Appendix. Langevin dynamics with noisy forces and covariance friction

1. Definitions and statement of the result

The nuclei are classical, with Cartesian coordinates Rᵢ and masses mᵢ. In the mass-scaled coordinates xᵢ = Rᵢ√mᵢ the momentum p equals the velocity, the energy is H = p·p/2 + V(x), and the force is f = −∇ₓV. The density to be sampled is the canonical one, proportional to exp(−H/kT), where k is Boltzmann's constant. Vectors are columns, ᵀ denotes the transpose, I is the identity matrix, and ⟨ ⟩ is an average over the noise.

The quantum Monte Carlo estimate of the force is modelled as f + η. The error η is Gaussian, with zero mean and covariance C = ⟨ηηᵀ⟩. It is drawn independently at each step and held for the step length Δt. The entry Cᵢⱼ is the covariance of the errors of the unscaled forces divided by √(mᵢmⱼ). Thus C is symmetric and positive semidefinite, with the dimension energy/time².

A noise ξ(t) is called white, of strength S, if ⟨ξ(t)ξ(t′)ᵀ⟩ = S δ(t − t′). Its impulse over a time t then has covariance tS. The thermostat consists of a friction force −γp, with γ symmetric and positive definite, and an added Gaussian force ζ. The latter has zero mean and covariance A/Δt, and is independent of η and of earlier steps. Its impulse over one step has covariance ΔtA, so A is the strength of the added noise.

One step takes (x, p) to (x′, p′) according to

y = x + (Δt/2) p,
p′ = p + Δt [f(y) − γ(p + p′)/2 + w],
x′ = y + (Δt/2) p′.   (1)

Here w = η + ζ is the total random force, of covariance W = C + A/Δt. If C, A and γ depend on position, they are evaluated at y. The second line determines p′ uniquely, because I + Δtγ/2 is positive definite.

The result has three parts.

(a) The force noise acts as white noise of strength ΔtC, so that the total strength is

S = A + ΔtC.   (2)

(b) Let the system be isotropic, with C = cI and γ = gI for constants c and g. Let the added noise be A = 2gkT I, which takes no account of η. The temperature sampled is then T_eff, with

kT_eff = kT + Δt c/(2g).   (3)

(c) For anisotropic as well as isotropic C, canonical sampling at T is restored by

γ = (a₀I + D₀C)/(2kT),   A = a₀I + (D₀ − Δt)C.   (4)

The constant a₀ > 0 is an energy per time, and D₀ ≥ Δt is a time.

The bound on D₀ comes from the requirement that A/Δt be a covariance matrix. Let cⱼ ≥ 0 be the eigenvalues of C, and c_max the largest. The matrix A in (4) has the eigenvectors of C and the eigenvalues a₀ + (D₀ − Δt)cⱼ. For D₀ ≥ Δt each is at least a₀, so A is positive definite. For D₀ < Δt one of them is negative as soon as c_max > a₀/(Δt − D₀). Hence D₀ ≥ Δt is necessary and sufficient for the added noise to exist for every C.

Section 2 derives (a) to (c) for a general potential in a continuum limit. Section 3 derives them for the positions of a harmonic system at finite Δt, without using Section 2.

2. First derivation: continuum limit and Fokker–Planck equation

The held force as white noise

Regard η as a piecewise constant function of time. Take two instants a time τ apart, the first placed uniformly within a step. For |τ| < Δt they fall in the same step with probability 1 − |τ|/Δt, and for larger |τ| they fall in different steps. Errors in different steps are uncorrelated, so the time-averaged correlation function is

Γ(τ) = C (1 − |τ|/Δt) for |τ| < Δt, and Γ(τ) = 0 otherwise.

This triangle has base 2Δt and height C, and therefore

∫ Γ(τ) dτ = ΔtC.   (5)

The continuum limit is defined as Δt → 0 with ΔtC, A and γ fixed; in (4) this keeps D₀/Δt fixed. The triangle then narrows at constant area, and Γ(τ) tends to ΔtC δ(τ). Strengths of independent noises add, which gives (2) and proves (a).

The equation for the density

Write δx = x′ − x and δp = p′ − p. Solving (1) for these increments gives

δp = Δt (I + Δtγ/2)⁻¹ [f(y) − γp + w],   δx = Δt p + (Δt/2) δp.

The random impulse Δt w has covariance Δt²W = ΔtS, so it is of order √Δt. For smooth f, γ and S, the moments at given (x, p) are

⟨δx⟩ = Δt p + O(Δt²),
⟨δp⟩ = Δt (f − γp) + O(Δt²),
⟨δp δpᵀ⟩ = Δt S + O(Δt²).   (6)

The moments ⟨δx δxᵀ⟩ and ⟨δx δpᵀ⟩ are O(Δt²), and the third absolute moments are O(Δt^(3/2)).

Let φ(x, p) be a smooth function that vanishes outside a bounded region. Expand its change over one step to second order in the increments, average with (6), and divide by Δt. The remainder is O(√Δt) and vanishes in the limit. Averaging also over the phase-space density ρ gives

d⟨φ⟩/dt = ⟨ p·∇ₓφ + (f − γp)·∇ₚφ + ½ ∇ₚ·(S∇ₚφ) ⟩.

Integration by parts moves the derivatives onto ρ. Since φ is arbitrary and S does not depend on p, the density obeys the Fokker–Planck equation

∂ρ/∂t = −p·∇ₓρ − f·∇ₚρ + ∇ₚ·(γpρ + ½ S∇ₚρ).   (7)

No derivative of γ or S with respect to x appears, so (7) has the same form when these matrices depend on position.

The condition for a canonical state

Let θ be a positive constant with the dimension of energy, and let ρ₀ be the normalised density proportional to exp(−H/θ). Its gradients are ∇ₓρ₀ = fρ₀/θ and ∇ₚρ₀ = −pρ₀/θ. The first two terms of (7) become −p·fρ₀/θ and +f·pρ₀/θ, and they cancel. With the symmetric matrix G = γ − S/(2θ), the last term becomes

∇ₚ·(Gpρ₀) = (tr G − p·Gp/θ) ρ₀.   (8)

Stationarity requires this to vanish for every p. Setting p = 0 gives tr G = 0. It follows that p·Gp = 0 for every p, and a symmetric matrix with this property is zero. Conversely, G = 0 makes (8) vanish. Thus ρ₀ is stationary if and only if

S = 2θγ   (9)

at every position. This is the fluctuation–dissipation relation in matrix form.

Uniqueness of the stationary state

Suppose that (9) holds. Let ρ be a smooth positive solution of (7) that decays fast enough for boundary terms to vanish. Define h = ρ/ρ₀ and the relative entropy Q = ∫ ρ ln h dx dp. The first two terms of (7) do not change Q, because Hamiltonian flow preserves both phase-space volume and ρ₀. The bracket in the last term equals θργ∇ₚ ln h. One integration by parts then gives

dQ/dt = −θ ∫ ρ (∇ₚ ln h)·γ(∇ₚ ln h) dx dp ≤ 0.   (10)

For a stationary ρ the left side is zero. Since γ is positive definite, h is then independent of p. Equation (7) reduces to p·∇ₓh = 0 for every p, so h is constant, and normalisation makes it 1. Hence ρ₀ is the unique stationary density in this class.

Heating and its removal

In the isotropic case (b), the total strength is S = (2gkT + Δt c)I. Condition (9) is met by θ = kT + Δt c/(2g), which proves (3).

The energy balance identifies the source of the excess. Multiplying (7) by H and integrating gives

d⟨H⟩/dt = ½ ⟨tr S⟩ − ⟨p·γp⟩.

The force noise therefore supplies the power Δt c/2 to each coordinate. Friction removes g⟨pᵢ²⟩ from it, so the balance is reached when ⟨pᵢ²⟩ has risen by Δt c/(2g).

If γ = gI and A = 2gkT I but C is not a multiple of I, then S is not proportional to γ. No θ satisfies (9), and the stationary state is not canonical at any temperature.

To sample the temperature T, set θ = kT in (9) and use (2). The added noise must then be

A = 2kTγ − ΔtC.   (11)

Any friction for which the right side is positive semidefinite is admissible. A scalar friction must satisfy g ≥ Δt c_max/(2kT), so the noisiest direction sets the damping of all directions. The choice 2kTγ = a₀I + D₀C instead gives each eigenvector of C its own damping rate, (a₀ + D₀cⱼ)/(2kT). Inserting this choice in (11) gives A = a₀I + (D₀ − Δt)C, which proves (c).

3. Second derivation: stationary covariance at finite step

Take the harmonic potential V = x·Kx/2, with K symmetric and positive definite and with eigenvalues ωⱼ². Let C, A and γ be constant, and let ωⱼΔt < 2 for every mode. The matrices K and C need not commute. The step (1) is now a linear recursion, and its stationary state can be found by matrix algebra.

Midpoint form of the step

Define the means r = (x + x′)/2 and u = (p + p′)/2, and the increments δx = x′ − x and δp = p′ − p. Adding the first and third lines of (1) gives δx = Δt u. It follows that r = x + (Δt/2)u, and hence y = r − (Δt/4)δp. Insert f(y) = −Ky in the second line and collect the terms in δp. The step is then equivalent to

δx = Δt u,   M δp = Δt (−Kr − γu + w),   (12)

where

M = I − Δt²K/4.

The condition ωⱼΔt < 2 makes M positive definite.

Combine x and p into one vector z. Define the matrices L and B by their action,

L(x, p) = (p, −M⁻¹Kx − M⁻¹γp),   Bw = (0, M⁻¹w).

Equation (12) then reads

(I − ΔtL/2) z′ = (I + ΔtL/2) z + Δt Bw.   (13)

The matrix on the left is invertible, because (1) determines z′ uniquely. The noise-free step is z′ = Uz, with U = (I − ΔtL/2)⁻¹(I + ΔtL/2).

Existence of a stationary state

Allow complex vectors, with † denoting the conjugate transpose, and define the positive definite form E = (p†Mp + x†Kx)/2. For w = 0, equation (12) gives

E′ − E = Re(u†M δp + r†K δx) = −Δt u†γu.   (14)

The two terms containing K have cancelled. For an eigenvector of U with eigenvalue λ we have E′ = |λ|²E, so |λ| ≤ 1.

Suppose that |λ| = 1. Then (14) forces u = 0, and therefore δx = 0. If λ = 1, then p = u = 0 and δp = 0, so (12) gives Kx = 0 and x = 0. If λ ≠ 1, then δx = (λ − 1)x = 0 gives x = r = 0, and (12) gives (λ − 1)Mp = 0, so p = 0. In both cases the eigenvector would vanish. Every eigenvalue of U therefore has |λ| < 1.

After n steps, z is the sum of Uⁿ times its initial value and of independent Gaussian terms, each multiplied by a power of U. The initial value is forgotten, and the covariances of the Gaussian terms form a convergent series. The distribution of z thus tends to a Gaussian of zero mean. Its covariance Σ is the unique fixed point of the covariance recursion, since the difference of two fixed points is multiplied by U on the left and Uᵀ on the right at each step and so tends to zero.

The covariance equation

The force w is independent of the z on which it acts. Taking the covariance of both sides of (13) in the stationary state gives

(I − ΔtL/2) Σ (I − ΔtL/2)ᵀ = (I + ΔtL/2) Σ (I + ΔtL/2)ᵀ + Δt² BWBᵀ.

The terms Σ and Δt²LΣLᵀ/4 occur on both sides and cancel. Dividing the rest by Δt leaves

LΣ + ΣLᵀ + BSBᵀ = 0,   with S = ΔtW = A + ΔtC.   (15)

No expansion in Δt has been made.

Compare this with the continuous process dz/dt = Lz + Bξ, driven by white noise of strength S. An eigenvalue μ of L corresponds to λ = (1 + Δtμ/2)/(1 − Δtμ/2), so |λ| < 1 implies Re μ < 0. The stationary covariance of this process is the integral of exp(Lt) BSBᵀ exp(Lᵀt) over t from 0 to ∞. Integrating the time derivative of the integrand shows that this covariance also satisfies (15). The held force therefore contributes to the stationary state as white noise of strength ΔtC would, in a system with mass matrix M. This proves (a) at finite step.

Now split Σ into the blocks X = ⟨xxᵀ⟩, Y = ⟨xpᵀ⟩ and P = ⟨ppᵀ⟩. The position block, the mixed block and the momentum block of (15) are, after multiplication by M where needed,

Y + Yᵀ = 0,
MP = KX + γYᵀ,
(KY + γP)M + M(YᵀK + Pγ) = S.   (16)

A single oscillator

For one coordinate, K = ω², γ = g and C = c are numbers. The first line of (16) gives Y = 0, the third gives MP = S/(2g), and the second gives ω²X = MP. With A = 2gkT this becomes

ω²⟨x²⟩ = kT + Δt c/(2g).   (17)

A Gaussian of this variance is the canonical position density at the temperature T_eff of (3). The heating does not depend on ω.

Several oscillators

Ask for a stationary state in which the positions are canonical at a thermal energy θ and are independent of the momenta. This means X = θK⁻¹ and Y = 0. The second line of (16) then gives P = θM⁻¹, and the third reduces to 2θγ = S. Conversely, if S = 2θγ, these three blocks satisfy (16), and by uniqueness they are the stationary covariance. Thus

X = θK⁻¹, Y = 0, P = θM⁻¹ if and only if A + ΔtC = 2θγ.   (18)

The reduction used PM = MP = θI and did not interchange γ with K or M.

In the isotropic case, (18) holds with θ = kT + Δt c/(2g), which proves (b) for any number of modes. For γ = gI and A = 2gkT I with a general C, each normal mode obeys its own one-coordinate recursion. Equation (17) then applies with c replaced by the diagonal element Cⱼⱼ in the normal-mode basis. The position temperature of mode j, defined by kTⱼ = ωⱼ²⟨xⱼ²⟩, is given by

kTⱼ = kT + Δt Cⱼⱼ/(2g).   (19)

For the choice (4), on the other hand,

A + ΔtC = a₀I + (D₀ − Δt)C + ΔtC = a₀I + D₀C = 2kTγ.

Equation (18) holds with θ = kT, so the positions have the density proportional to exp(−V/kT) at every step length with ωⱼΔt < 2. This proves (c).

The momenta have covariance kT M⁻¹. The kinetic temperature of mode j is therefore

⟨pⱼ²⟩/k = T/(1 − ωⱼ²Δt²/4).   (20)

The rescaled momentum √M p has covariance kT I, so the pair (x, √M p) is canonical in the full phase space.

A two-mode example

Consider a model particle of mass 1 amu in a two-dimensional harmonic well, at T = 300 K and with Δt = 0.5 fs. The assumed angular frequencies are 200 and 600 ps⁻¹. The assumed standard deviations of the unscaled force along the two modes are 0.2 and 0.4 eV/Å, with an assumed correlation coefficient of 0.5. With these values C does not commute with K.

The uncompensated thermostat has an assumed friction g = 10 ps⁻¹ and A = 2gkT I. The covariance thermostat follows (4), with a₀ = 2gkT and an assumed D₀ = 1 fs. Its friction matrix has the eigenvalues 15.2 and 42.1 ps⁻¹. Solving the stationary covariance equation of the step (1) as a linear system gives the following temperatures.

Uncompensated thermostat
  Mode 1: position 412.0 K, kinetic 413.0 K
  Mode 2: position 747.9 K, kinetic 765.1 K

Covariance thermostat
  Mode 1: position 300.0 K, kinetic 300.8 K
  Mode 2: position 300.0 K, kinetic 306.9 K

The uncompensated position temperatures agree with (19) and differ from each other. With covariance friction both equal T, and the kinetic temperatures agree with (20).

Equations (18) to (20) extend this comparison to other step lengths, and the figure follows the two modes up to Δt = D₀ = 1 fs, with C, T = 300 K and g = 10 ps⁻¹ held fixed. The uncompensated position temperatures rise linearly with Δt, and the noisier mode 2 heats 4 times as fast as mode 1. With covariance friction both position temperatures stay at T, while the kinetic temperature of mode 2 rises only to 330 K at the largest step.

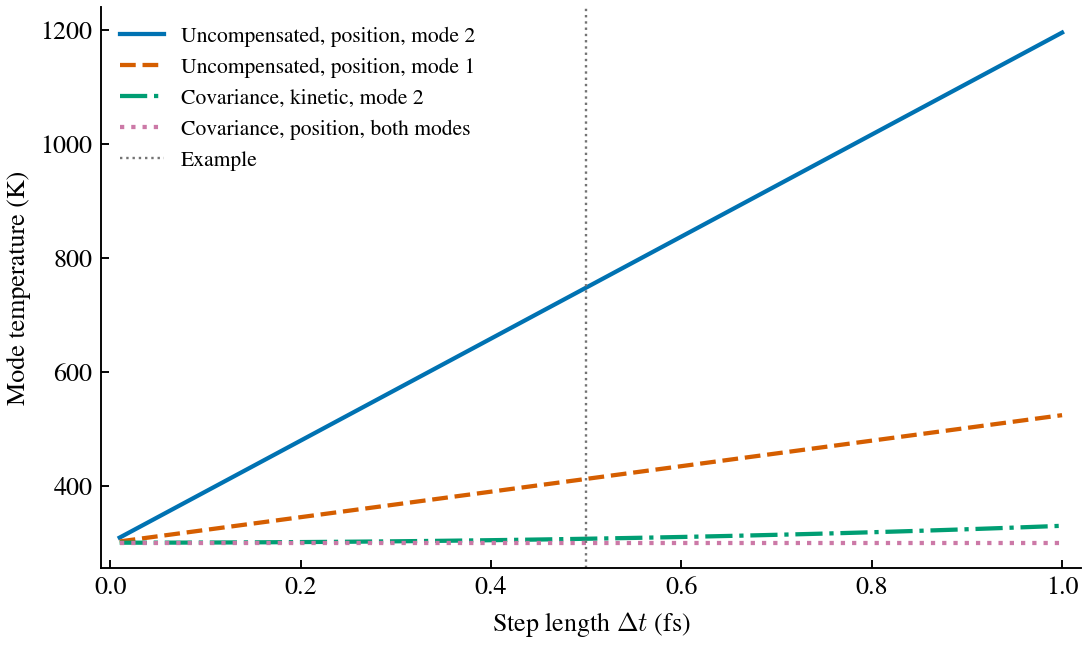

4. What each route assumes

Premises common to both

Both routes treat the nuclei classically and take γ to be symmetric and positive definite. Both take the force error to have zero mean, so that the mean force is −∇ₓV. Both take errors in different steps to be independent. This premise gives the triangle integrated in (5), and it removes the cross terms between z and w in the derivation of (15).

Both routes also assume that the C used in (4) is the true covariance. If a fixed estimate Ĉ is used in its place in γ and A, the total strength becomes S = 2kTγ + Δt(C − Ĉ). In the isotropic case, with Ĉ = ĉI, either (9) or (18) then gives

(T_eff − T)/T = Δt (c − ĉ)/(a₀ + D₀ĉ).   (21)

An underestimate of the noise heats the system, and an overestimate cools it. For ĉ > 0, increasing D₀ reduces this error and increases the friction.

Premises of the first route

The first route assumes the limit Δt → 0 at fixed ΔtC, A and γ, and its conclusions refer to that limit. It requires a smooth potential for which exp(−H/θ) is normalisable. For uniqueness it requires densities that are smooth, positive and decaying fast enough for the integrations by parts.

The potential may be anharmonic, and C may depend smoothly on position, provided that γ and A follow it through (4). The Gaussian form of η enters through the moments (6) and the bound on the third absolute moments. Any error distribution with the same mean and covariance that obeys this bound leads to the same equation (7).

Premises of the second route

The second route assumes a harmonic potential, constant matrices C, A and γ, and ωⱼΔt < 2 for every mode. It takes no limit in Δt. Equations (15) and (16) use the first two moments of the noise. The Gaussian form is needed for the further step from the covariance X = kT K⁻¹ to the canonical position density.

This route also assumes the particular step (1), with the positions recorded at x. The intermediate point y, where the force is evaluated, has the covariance

⟨yyᵀ⟩ = X + Δt²P/4 = kT K⁻¹M⁻¹.

Its variance along mode j exceeds the canonical value by the factor 1/(1 − ωⱼ²Δt²/4).

Common range

Both sets of premises hold for a harmonic system with constant Gaussian force noise in the continuum limit. There M tends to I, and the stationary state (18) becomes the Gaussian with X = θK⁻¹, Y = 0 and P = θI. This is the density ρ₀ of the first route, reached under the same condition A + ΔtC = 2θγ.